# Appendix: Moment Debye temperatures and the properties they govern

## 1. Premises and conventions

A crystal of $N$ atoms has $3N$ harmonic modes at fixed volume, with angular frequencies $\omega>0$ that do not depend on temperature. $N$ is large, so that sums over modes become integrals over a density $g(\omega)$ normalised to one,

$$\int_0^{\omega_m} g(\omega)\,d\omega=1,\qquad \langle f\rangle=\int_0^{\omega_m} f(\omega)\,g(\omega)\,d\omega ,\qquad \mu_n=\langle\omega^n\rangle .$$

Here $\omega_m$ is the highest frequency, and $g=0$ above it. At low frequency the modes are sound waves. This enters as the premise that constants $A>0$ and $B>0$ exist with

$$|g(\omega)-A\omega^2|\le B\omega^4\qquad\text{for all }\omega>0 . \tag{1}$$

By (1), $\mu_n$ is finite for every $n>-3$. Boltzmann's constant is $k$, and a frequency $\omega_D$ is expressed as a temperature through $\theta=\hbar\omega_D/k$. Energies include the zero-point energy.

## 2. Definition through the Debye spectrum

The Debye spectrum with cutoff $\Omega$ is $g_D(\omega)=3\omega^2/\Omega^3$ for $0<\omega<\Omega$ and zero above. Its moments are

$$\int_0^\Omega \frac{3\omega^{n+2}}{\Omega^3}\,d\omega=\frac{3\,\Omega^n}{n+3},\qquad n>-3 .$$

The moment Debye frequency $\omega_D(n)$ is the cutoff for which this Debye moment equals the moment $\mu_n$ of the crystal. Solving $\mu_n=3\,\omega_D(n)^n/(n+3)$ gives

$$\boxed{\;\omega_D(n)=\left[\frac{(n+3)\,\mu_n}{3}\right]^{1/n},\qquad n>-3,\ n\neq0\;} \tag{2}$$

and $\theta(n)=\hbar\omega_D(n)/k$. If $g$ is itself a Debye spectrum, every $\omega_D(n)$ equals its cutoff. A dependence of $\omega_D(n)$ on $n$ therefore shows that $g$ is not a Debye spectrum.

## 3. The two limiting cases

**Limit $n\to0$.** Let $\omega_0$ be any fixed reference frequency and put $y=n\ln(\omega/\omega_0)$. The inequality $|e^y-1-y|\le\tfrac12y^2e^{|y|}$ holds for real $y$. For $|n|\le1$ the factor $e^{|y|}$ is at most $\omega/\omega_0+\omega_0/\omega$, and by (1) the average of $\ln^2(\omega/\omega_0)$ times this bound is finite. Hence

$$\frac{\mu_n}{\omega_0^n}=1+n\left\langle\ln\frac{\omega}{\omega_0}\right\rangle+O(n^2).$$

Taking the logarithm of (2),

$$\ln\frac{\omega_D(n)}{\omega_0}=\frac1n\left[\ln\left(1+\frac n3\right)+\ln\frac{\mu_n}{\omega_0^n}\right]\;\longrightarrow\;\frac13+\left\langle\ln\frac{\omega}{\omega_0}\right\rangle .$$

With all frequencies in the same unit this reads

$$\ln\omega_D(0)=\tfrac13+\langle\ln\omega\rangle . \tag{3}$$

**Limit $n\to-3$ from above.** Splitting $g$ into $A\omega^2$ and a remainder bounded by (1),

$$(n+3)\mu_n=A\,\omega_m^{\,n+3}+(n+3)\,r_n,\qquad |r_n|\le\frac{B\,\omega_m^{\,n+5}}{n+5}.$$

The first term tends to $A$ and the second to zero. The exponent $1/n$ tends to $-1/3$, so

$$\omega_D(-3)=\left(\frac{3}{A}\right)^{1/3}. \tag{4}$$

The constant $A$ follows from the sound velocities $v_s(\hat q)$ of the three acoustic branches. In a crystal of volume $V$, the number of modes below a small frequency $W$ is, to leading order,

$$\frac{V}{(2\pi)^3}\sum_{s=1}^3\int d\hat q\int_0^{W/v_s}q^2\,dq=\frac{V\,W^3}{2\pi^2\,\bar v^{3}},\qquad \frac1{\bar v^3}=\frac13\sum_{s=1}^3\int\frac{d\hat q}{4\pi}\,\frac1{v_s(\hat q)^3}.$$

The density $g$ gives $3N\cdot AW^3/3=NAW^3$ for the same number. Equating the two yields $A=V/(2\pi^2N\bar v^3)$, and (4) becomes

$$\omega_D(-3)=\bar v\left(\frac{6\pi^2N}{V}\right)^{1/3}.$$

The limit $n\to-3$ is thus fixed by the sound velocities and the number of atoms per volume.

## 4. Thermal functions of one mode

With $x=\hbar\omega/kT$, a harmonic mode has the free energy $F=kT\,f(x)$, where $f(x)=\ln[2\sinh(x/2)]$. Since $x\propto1/T$, the operator $T\,d/dT$ acts as $-x\,d/dx$. The entropy, heat capacity and energy of the mode are

$$\frac{s}{k}=xf'-f=\frac x2\coth\frac x2-\ln\left(2\sinh\frac x2\right),$$

$$\frac{c}{k}=-x^2f''=\frac{(x/2)^2}{\sinh^2(x/2)},\qquad \varepsilon=\frac{\hbar\omega}{2}\coth\frac x2 .$$

For small $x$, the product $\sinh y=y\prod_{m\ge1}[1+y^2/(\pi m)^2]$ with $y=x/2$ and $\sum m^{-2}=\pi^2/6$ gives

$$f(x)=\ln x+\frac{x^2}{24}+O(x^4).$$

This function is analytic apart from the logarithm, so the expansion may be differentiated term by term:

$$\frac sk=1-\ln x+\frac{x^2}{24}+O(x^4),\qquad \frac ck=1-\frac{x^2}{12}+O(x^4). \tag{5}$$

## 5. Which moment governs which property

**Zero-point energy, $n=1$.** At $T=0$ each mode contributes $\hbar\omega/2$. Equation (2) gives $\mu_1=\tfrac34\omega_D(1)$, so

$$E_0=\frac{3N\hbar\mu_1}{2}=\frac98\,Nk\,\theta(1). \tag{6}$$

**High-temperature heat capacity, $n=2$.** Because $x\le\hbar\omega_m/kT$ for all modes, (5) may be averaged over $g$ as $T\to\infty$. With $\mu_2=\tfrac35\omega_D(2)^2$,

$$C_V=3Nk\left[1-\frac1{20}\left(\frac{\theta(2)}{T}\right)^2+O(T^{-4})\right]. \tag{7}$$

The limit $3Nk$ contains no frequency. The leading departure from it is fixed by $\theta(2)$.

**High-temperature entropy, $n=0$.** Equation (3) gives

$$\langle\ln x\rangle=\ln\frac{\hbar}{kT}+\langle\ln\omega\rangle=\ln\frac{\theta(0)}{T}-\frac13 .$$

Inserting this in the average of (5), together with $\langle x^2\rangle=\tfrac35[\theta(2)/T]^2$, yields

$$\boxed{\;S=3Nk\left[\frac43+\ln\frac{T}{\theta(0)}+\frac1{40}\left(\frac{\theta(2)}{T}\right)^2+O(T^{-4})\right]\;} \tag{8}$$

The logarithm carries $\theta(0)$, and the first correction carries $\theta(2)$. Differentiation confirms that $T\,\partial S/\partial T$ reproduces (7).

**Low-temperature heat capacity, $n\to-3$.** Substituting $\omega=kTx/\hbar$ and using (1),

$$C_V=3Nk\,A\left(\frac{kT}{\hbar}\right)^3\int_0^\infty\frac{x^4}{4\sinh^2(x/2)}\,dx+O(T^5).$$

The integral equals $4\pi^4/15$, and (4) gives $A=3/\omega_D(-3)^3$. Therefore

$$C_V=\frac{12\pi^4}{5}\,Nk\left(\frac{T}{\theta(-3)}\right)^3+O(T^5).$$

**Mean-square displacement, $n=-1$ and $n=-2$.** Let all atoms have the same mass $M$. In a harmonic mode the mean potential energy is half the mean energy, so its normal coordinate obeys $M\omega^2\langle Q^2\rangle=\varepsilon$. The transformation to normal coordinates is orthogonal. The displacement squared, summed over the three directions and averaged over atoms, is then

$$\langle u^2\rangle=\frac{3\hbar}{2M}\left\langle\frac1\omega\coth\frac{\hbar\omega}{2kT}\right\rangle .$$

For $T\to0$ the hyperbolic cotangent tends to one, and $\mu_{-1}=3/[2\omega_D(-1)]$. For $T\to\infty$ it tends to $2kT/\hbar\omega$, and $\mu_{-2}=3/\omega_D(-2)^2$. Hence

$$\langle u^2\rangle\to\frac{9\hbar^2}{4Mk\,\theta(-1)}\quad(T\to0),\qquad \langle u^2\rangle\to\frac{9\hbar^2T}{Mk\,\theta(-2)^2}\quad(T\to\infty).$$

| Order $n$ | Property |
|---|---|
| $-3$ (limit) | low-temperature $C_V$, sound velocities |
| $-2$ | mean-square displacement at high $T$ |
| $-1$ | mean-square displacement at $T=0$ |
| $0$ (limit) | leading high-temperature entropy |
| $1$ | zero-point energy |
| $2$ | leading departure of $C_V$ from $3Nk$ at high $T$ |

## 6. Illustration: a Born–von Karman model of niobium

**Model.** The crystal is body-centred cubic, free of stress, with cube edge $a$ and forces reaching to second neighbours. Let $\Phi(\mathbf R)$ be minus the second derivative of the potential energy with respect to the displacements of two atoms separated by $\mathbf R$. The modes with wave vector $\mathbf q$ satisfy

$$M\omega^2\mathbf e=K\mathbf e,\qquad K=\sum_{\mathbf R\ne0}\Phi(\mathbf R)\,[1-\cos(\mathbf q\cdot\mathbf R)].$$

For the first neighbours, $\mathbf R=(a/2)(\sigma_1,\sigma_2,\sigma_3)$ with $\sigma_i=\pm1$. There $\Phi_{ii}=\alpha_1$, and $\Phi_{ij}=\sigma_i\sigma_j\beta_1$ for $i\ne j$. For the second neighbours, at distance $a$ along the cube axes, $\Phi$ is diagonal with $\alpha_2$ along the bond and $\beta_2$ across it. With $x_i=q_ia/2$ the sums are

$$K_{11}=8\alpha_1(1-\cos x_1\cos x_2\cos x_3)+2\alpha_2(1-\cos2x_1)+2\beta_2(2-\cos2x_2-\cos2x_3),$$

$$K_{12}=8\beta_1\sin x_1\sin x_2\cos x_3,$$

and the other elements follow by permuting the axes.

**Fit to elastic constants.** The mass density is $2M/a^3$. In the long-wave limit, elasticity requires

$$K_{11}=\frac{a^3}{2}\left[C_{11}q_1^2+C_{44}(q_2^2+q_3^2)\right],\qquad K_{12}=\frac{a^3}{2}(C_{12}+C_{44})\,q_1q_2 .$$

Expansion of the model gives $K_{11}=a^2[(\alpha_1+\alpha_2)q_1^2+(\alpha_1+\beta_2)(q_2^2+q_3^2)]$ and $K_{12}=2a^2\beta_1q_1q_2$ to second order. Comparison yields

$$\alpha_2=\frac{aC_{11}}2-\alpha_1,\qquad \beta_2=\frac{aC_{44}}2-\alpha_1,\qquad \beta_1=\frac{a(C_{12}+C_{44})}4 .$$

Three elastic constants leave one of the four force constants free. The compiled room-temperature values listed by Blaschke are $C_{11}=$ 246.5 GPa, $C_{12}=$ 134.5 GPa and $C_{44}=$ 28.73 GPa. The atomic mass is 92.906 amu. The cube edge, 3.3 Å, and $\alpha_1=$ 1 eV/Å² are assumed parameters of the model. The fit then gives $\beta_1=$ 0.841 eV/Å², $\alpha_2=$ 1.54 eV/Å² and $\beta_2=$ −0.704 eV/Å².

**Sampling.** Averages over the Brillouin zone are replaced by averages over the mesh on which each $x_i$ is an odd multiple of $\pi/8$. The frequencies do not change when axes are permuted, when one $x_i$ changes sign, or when $\pi$ is added to two of the $x_i$. These operations reduce the mesh to eight points. Four of them are

$$\frac\pi8(1,1,1),\quad\frac\pi8(1,1,3),\quad\frac\pi8(1,3,3),\quad\frac\pi8(3,3,3),$$

with weights $\tfrac1{16},\tfrac3{16},\tfrac3{16},\tfrac1{16}$. The other four follow by replacing every $x_i$ by $\pi-x_i$ and have the same weights. All squared frequencies at these points are positive. The cosines in the trace of $K$ average to zero on the mesh as they do over the zone, so $\mu_2=(8\alpha_1+2\alpha_2+4\beta_2)/M$ is unaffected by the sampling.

**Moment Debye temperatures.** Diagonalising $K$ at the eight points and applying (2) and (3) gives

| $n$ | $\theta(n)$ in K |
|---|---|
| 0 | 277 |
| 1 | 282 |
| 2 | 289 |

The coarser mesh with odd multiples of $\pi/4$ gives $\theta(0)=$ 286 K and $\theta(1)=$ 286 K, and the same $\theta(2)$. The values below refer to the eight-point mesh.

**Properties.** Equation (6) gives a zero-point energy of 27.4 meV per atom. For one mole, $Nk$ becomes the gas constant $R$. At 300 K the terms written out in (7) and (8) give

- $C_V=$ 23.8 J/(mol K), against 23.8 J/(mol K) from the full mode function $c$ summed over the sampled frequencies;
- $S=$ 35.9 J/(mol K), against 35.8 J/(mol K) from the full mode function $s$.

If $\theta(2)$ replaced $\theta(0)$ in the logarithm of (8), the entropy would fall by $3R\ln[\theta(2)/\theta(0)]=$ 1.07 J/(mol K). In this model the Debye temperature that fixes the high-temperature heat capacity is therefore not the one that fixes the entropy.

The entropy from the terms written out in (8), minus that from the full mode function $s$, is plotted against temperature for the eight-point mesh, with the elastic constants above, $a=$ 3.3 Å and $\alpha_1=$ 1 eV/Å² held fixed. With $\theta(0)$ in the logarithm the difference approaches zero as the temperature rises. With $\theta(2)$ in its place the curve lies lower by 1.07 J/(mol K) at every temperature, so the error does not vanish at high $T$.

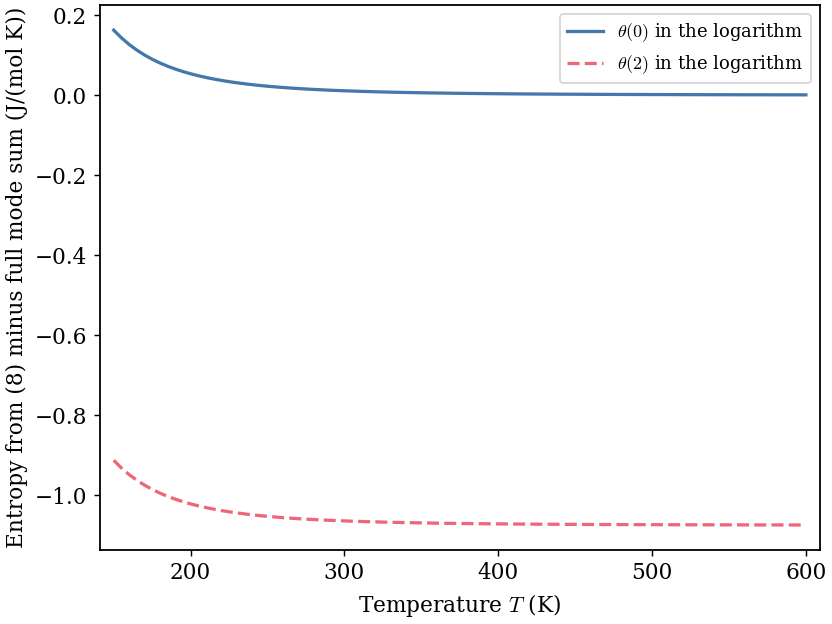

